\section*{Material exposed before a metal excursion in a wet bench is stopped}

\subsection*{Premises and conventions}

A wet bench processes lots one after another. At some moment a bath becomes contaminated with a metal, and every lot that starts from then on is exposed. Such a lot is called bad. The following premises define the model.

\begin{enumerate}
\item Every $m$-th lot is inspected, where $m\ge 1$ is an integer. The schedule is fixed in advance.
\item The excursion persists: each lot from the first bad one onward is bad until the bench is stopped.
\item The start is random with respect to the schedule: the first bad lot is equally likely to occupy each of the $m$ positions in the inspection cycle.
\item Each inspection of a bad lot raises an alarm with the same probability $P$, where $0<P\le 1$. The outcomes of different inspections are independent of each other and of the starting position. We write $Q=1-P$.
\item Each result arrives a fixed time $\tau$ after the start of the inspected lot. The first alarm on a bad lot stops the bench. An alarm on a good lot neither stops the bench nor shifts the schedule.
\end{enumerate}

Let $N$ be the number of bad lots from the first bad lot up to and including the first one whose inspection raises an alarm. Let $L$ be the number of further lots that start while this result is awaited. The exposed material is then $T=N+L$ lots.

Premise 3 follows as a limit from a constant risk per lot. Number the lots so that lots $m,2m,\dots$ are inspected, and let each lot, if none before it was bad, be the first bad one with probability $\theta$. Let $J$ be the number of bad lots up to and including the first inspected bad lot. The event $J=j$ means that the first bad lot has the number $cm+m-j+1$ for some integer $c\ge 0$. Summing the geometric probabilities over $c$ gives
\begin{equation}
\Pr(J=j)=\sum_{c=0}^{\infty}\theta(1-\theta)^{cm+m-j}
=\frac{\theta(1-\theta)^{m-j}}{1-(1-\theta)^m},\qquad j=1,\dots,m .
\end{equation}
For $\theta\to 0$ the denominator behaves as $m\theta$, so that $\Pr(J=j)\to 1/m$, which is premise 3.

\subsection*{Decomposition of the exposure}

Let $K$ be the number of inspections of bad lots that fail to raise an alarm before the first one that does. The first inspected bad lot is the $J$-th bad lot. Each failed inspection is followed by another inspection $m$ lots later. Hence
\begin{equation}
N=J+mK .
\label{eq:decomp}
\end{equation}
By premise 3, $J$ is uniform on $1,\dots,m$. By premise 4, the event $K=k$ consists of $k$ failures followed by one success, so that
\begin{equation}
\Pr(J=j)=\frac1m,\qquad \Pr(K=k)=PQ^k,\quad k=0,1,2,\dots,
\label{eq:laws}
\end{equation}
and $J$ and $K$ are independent. For $P=1$ the convention $Q^0=1$ applies.

\subsection*{Mean exposure}

The mean of $J$ is an arithmetic sum:
\begin{equation}
E[J]=\frac1m\sum_{j=1}^{m}j=\frac{m+1}{2}.
\label{eq:meanj}
\end{equation}
For the mean of $K$, note that $K\ge k$ holds when the first $k$ inspections all fail, which has probability $Q^k$. The mean of a non-negative integer variable is the sum of these tail probabilities over $k\ge1$. Since $0\le Q<1$, the geometric series converges:
\begin{equation}
E[K]=\sum_{k=1}^{\infty}Q^k=\frac{Q}{1-Q}=\frac{1-P}{P}.
\label{eq:meank}
\end{equation}
Taking the mean of \eqref{eq:decomp} and inserting \eqref{eq:meanj} and \eqref{eq:meank} yields
\begin{equation}
E[N]=\frac{m+1}{2}+m\left(\frac1P-1\right)
=\frac mP-\frac{m-1}{2}.
\label{eq:meann}
\end{equation}
The term $m/P$ is the mean number of inspections, $1/P$, times the spacing $m$. It would be the mean exposure if each excursion began directly after an inspected lot. The subtraction of $(m-1)/2$ accounts for the random start, which on average places the first bad lot that many lots further into the cycle.

Two special cases follow. If every lot is inspected, $m=1$ and $E[N]=1/P$. If every inspection of a bad lot succeeds, $P=1$ and $E[N]=(m+1)/2$.

\subsection*{Lots added by the result delay}

Let lots start at a regular interval $t_0$. After the detecting lot, further lots are due at times $t_0,2t_0,\dots$. A lot due at the very instant at which the result arrives is held back. The number of added lots is therefore the number of positive integers $i$ with $it_0<\tau$:
\begin{equation}
L=\left\lceil\frac{\tau}{t_0}\right\rceil-1 ,\qquad \tau>0 .
\label{eq:delay}
\end{equation}
Because all results have the same delay, they arrive in the order in which the lots were started. The first detecting lot thus also supplies the first alarm on a bad lot, even when other inspected lots start during the wait. The added lots are bad by premise 2, and the mean total exposure is
\begin{equation}
E[T]=\frac mP-\frac{m-1}{2}+L .
\label{eq:total}
\end{equation}

Increasing $m$ by one raises $E[T]$ by $1/P-1/2$ lots, whereas shortening the delay by one lot interval lowers it by one lot. The two changes balance at $P=2/3$. Below this probability, one step in $m$ costs more than one lot interval of delay; above it, it costs less.

Suppose that the mean exposure may not exceed a budget of $B$ lots. Solving $E[T]\le B$ for $m$, with the positive coefficient $1/P-1/2$, gives
\begin{equation}
m\le m_{\max}=\left\lfloor\frac{B-L-\frac12}{\frac1P-\frac12}\right\rfloor .
\label{eq:mmax}
\end{equation}
If the right-hand side is smaller than one, no inspection spacing meets the budget, and $P$ must be raised or $L$ reduced.

\subsection*{Distribution and spread}

Each positive integer $n$ has a single representation $n=j+mk$ with $1\le j\le m$ and $k\ge0$, in which $k=\lfloor(n-1)/m\rfloor$. Equation \eqref{eq:laws} therefore gives
\begin{equation}
\Pr(N=n)=\frac{P}{m}\,Q^{\lfloor (n-1)/m\rfloor},\qquad n=1,2,\dots
\label{eq:pmf}
\end{equation}
To obtain the tail, write $n=mk+r$ with $0\le r<m$. The event $N>n$ occurs either when $K\ge k+1$, or when $K=k$ and $J>r$. These cases exclude each other, so
\begin{equation}
\Pr(N>mk+r)=Q^{k+1}+PQ^k\,\frac{m-r}{m}
=Q^k\left(1-\frac{rP}{m}\right).
\label{eq:tail}
\end{equation}
At $r=m$ the last expression equals $Q^{k+1}$, which is the value at the start of the next cycle. The formula thus also holds for $r=m$.

Summing the tail gives a second derivation of the mean:
\begin{equation}
E[N]=\sum_{k=0}^{\infty}Q^k\sum_{r=0}^{m-1}\left(1-\frac{rP}{m}\right)
=\frac1P\left[m-\frac{P(m-1)}{2}\right],
\end{equation}
in agreement with \eqref{eq:meann}.

For the variance, the sum of squares $\sum_{j=1}^m j^2=m(m+1)(2m+1)/6$ leads to
\begin{equation}
\operatorname{Var}J=\frac{(m+1)(2m+1)}{6}-\frac{(m+1)^2}{4}
=\frac{m^2-1}{12}.
\end{equation}
Differentiating the geometric series twice with respect to $Q$ gives $\sum_k k(k-1)Q^{k-2}=2/(1-Q)^3$. Multiplication by $PQ^2$ then gives $E[K(K-1)]=2Q^2/P^2$, and
\begin{equation}
\operatorname{Var}K=\frac{2Q^2}{P^2}+\frac QP-\frac{Q^2}{P^2}
=\frac{Q(Q+P)}{P^2}=\frac{Q}{P^2}.
\end{equation}
Since $J$ and $K$ are independent and $L$ is fixed,
\begin{equation}
\operatorname{Var}T=\operatorname{Var}N=\frac{m^2-1}{12}+\frac{m^2Q}{P^2}.
\label{eq:var}
\end{equation}

A planner may also need the smallest number $n_\beta$ for which $\Pr(N>n_\beta)\le\beta$, with $0<\beta<1$ and $0<Q<1$. First choose the cycle $k$ for which $Q^{k+1}\le\beta<Q^k$. Taking logarithms, and noting that $\ln Q<0$ reverses the inequalities, gives $k<\ln\beta/\ln Q\le k+1$. Within that cycle, \eqref{eq:tail} fixes the smallest admissible $r$:
\begin{equation}
k=\left\lceil\frac{\ln\beta}{\ln Q}\right\rceil-1,\qquad
r=\left\lceil\frac mP\left(1-\frac{\beta}{Q^k}\right)\right\rceil,\qquad
n_\beta=mk+r .
\label{eq:quantile}
\end{equation}
The corresponding bound on the total exposure is $n_\beta+L$.

\subsection*{Detection probability from variance components}

The probability $P$ is now derived for a contamination measurement. On each inspected lot, the areal density $c$ of the metal is measured on $w$ wafers. Let $c_0$ be the known median of $c$ without an excursion. The model for wafer $i$ of lot $\ell$ is
\begin{equation}
\ln\frac{c_{\ell i}}{c_0}=\delta+b_\ell+e_{\ell i},
\end{equation}
where $\delta=0$ for a good lot and $\delta=\ln\rho$ for a bad one. The factor $\rho>1$ is the multiplication of the median density by the excursion. The lot effects $b_\ell$ and wafer effects $e_{\ell i}$ are independent normal variables with mean zero and standard deviations $s_b$ and $s_w$. The wafer term includes the measurement error.

The average over the $w$ wafers of one lot contains the same $b_\ell$ each time and $w$ independent wafer terms. Its variance is therefore
\begin{equation}
\sigma^2=s_b^2+\frac{s_w^2}{w}.
\label{eq:sigma}
\end{equation}
An alarm is raised when the average exceeds $z\sigma$. With the standard normal distribution function $\Phi$, its probability on a bad lot is
\begin{equation}
P=1-\Phi\!\left(\frac{z\sigma-\ln\rho}{\sigma}\right)
=\Phi\!\left(\frac{\ln\rho}{\sigma}-z\right),
\label{eq:power}
\end{equation}
where $1-\Phi(x)=\Phi(-x)$ was used. On a good lot $\delta=0$, and the alarm probability is $1-\Phi(z)$. Different lots have independent effects, so the independence of outcomes required by premise 4 is satisfied.

More wafers per inspection reduce $\sigma$ when $s_w>0$ and thereby raise $P$. For $s_b>0$, however, $\sigma$ stays above $s_b$, and $P$ stays below $\Phi(\ln\rho/s_b-z)$. The lot-to-lot component thus limits what additional wafers from the same lot can achieve.

\subsection*{Excursions of different severity}

If $P$ differs between excursions but stays constant within each one, \eqref{eq:total} holds for each value of $P$. Provided that the severity is independent of the starting position and $E[1/P]$ is finite, averaging over the excursions gives
\begin{equation}
E[T]=m\,E\!\left[\frac1P\right]-\frac{m-1}{2}+L .
\end{equation}
The average must be taken over $1/P$. For two classes with probabilities $P_1$ and $P_2$, weights $a$ and $1-a$, and mean $\bar P=aP_1+(1-a)P_2$, bringing the terms to a common denominator gives
\begin{equation}
\frac{a}{P_1}+\frac{1-a}{P_2}-\frac1{\bar P}
=\frac{a(1-a)(P_1-P_2)^2}{P_1P_2\bar P}\ge 0 .
\label{eq:jensen}
\end{equation}
Inserting the mean detection probability into \eqref{eq:total} therefore understates the exposure whenever $0<a<1$ and $P_1\ne P_2$.

\subsection*{Numerical illustration}

Consider a model wet bench in which every $m$-th lot is inspected with $m=6$, and $w=3$ wafers are measured per inspected lot. The alarm limit is $z=2.5$. Lots of 25 wafers start every 1800 s, and a result arrives 18600 s after the start of the inspected lot. The excursion is assumed to multiply the median metal density by $\rho=2$. The standard deviations of the logarithmic density are assumed to be $s_b=0.15$ between lots and $s_w=0.3$ between wafers.

Equation \eqref{eq:sigma} gives $\sigma=0.229$, and \eqref{eq:power} gives $P=0.700$. The mean number of bad lots up to and including the detecting one is
\begin{equation}
E[N]=\frac{6}{0.700}-\frac{6-1}{2}=6.07.
\end{equation}
The delay adds $L=10$ lots according to \eqref{eq:delay}. The mean total exposure is therefore $E[T]=16.1$ lots, or 402 wafers. From \eqref{eq:var}, its standard deviation is 4.99 lots.

For a tail probability $\beta=0.05$, equation \eqref{eq:quantile} gives $k=2$, $r=4$ and $n_\beta=16$. With the delay included, the probability that more than 26 lots are exposed is at most $\beta$.

If the mean exposure may not exceed $B=14$ lots, \eqref{eq:mmax} gives $m_{\max}=3$. The spacing $m=m_{\max}$ leads to a mean exposure of 13.3 lots, which meets the budget, while the next larger spacing exceeds it. In this model one step in $m$ changes the mean exposure by 0.928 lots, which is less than the one lot saved by shortening the delay by one lot interval.

Inserting the detection probability \eqref{eq:power} into the mean exposure \eqref{eq:total} gives $E[T]$ as a function of the severity $\rho$, plotted for three inspection spacings with $w=3$, $z=2.5$, $s_b=0.15$, $s_w=0.3$ and $L=10$ held fixed. Weak excursions expose the most material and separate the spacings most strongly, whereas for strong ones each curve levels off towards $(m+1)/2+L$. The spacing $m=6$ meets the budget of 14 lots only for excursions stronger than the assumed $\rho=2$, while $m=3$ already meets it there.

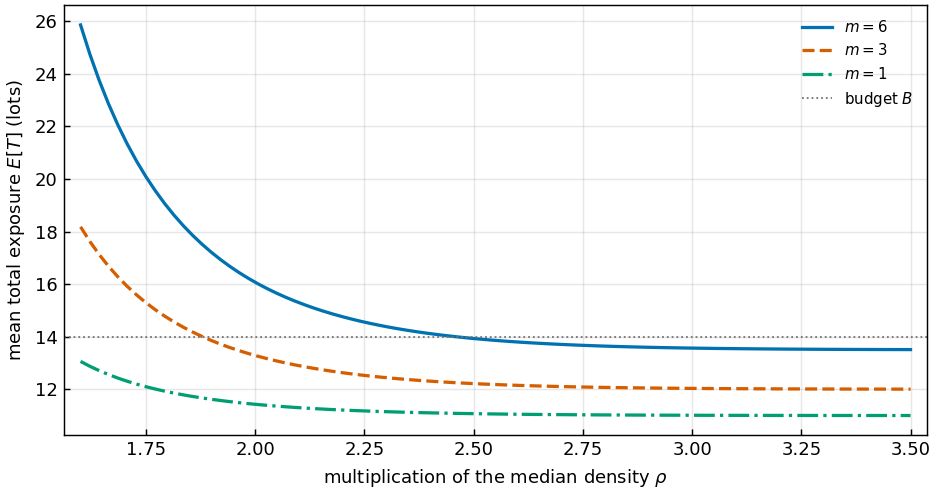

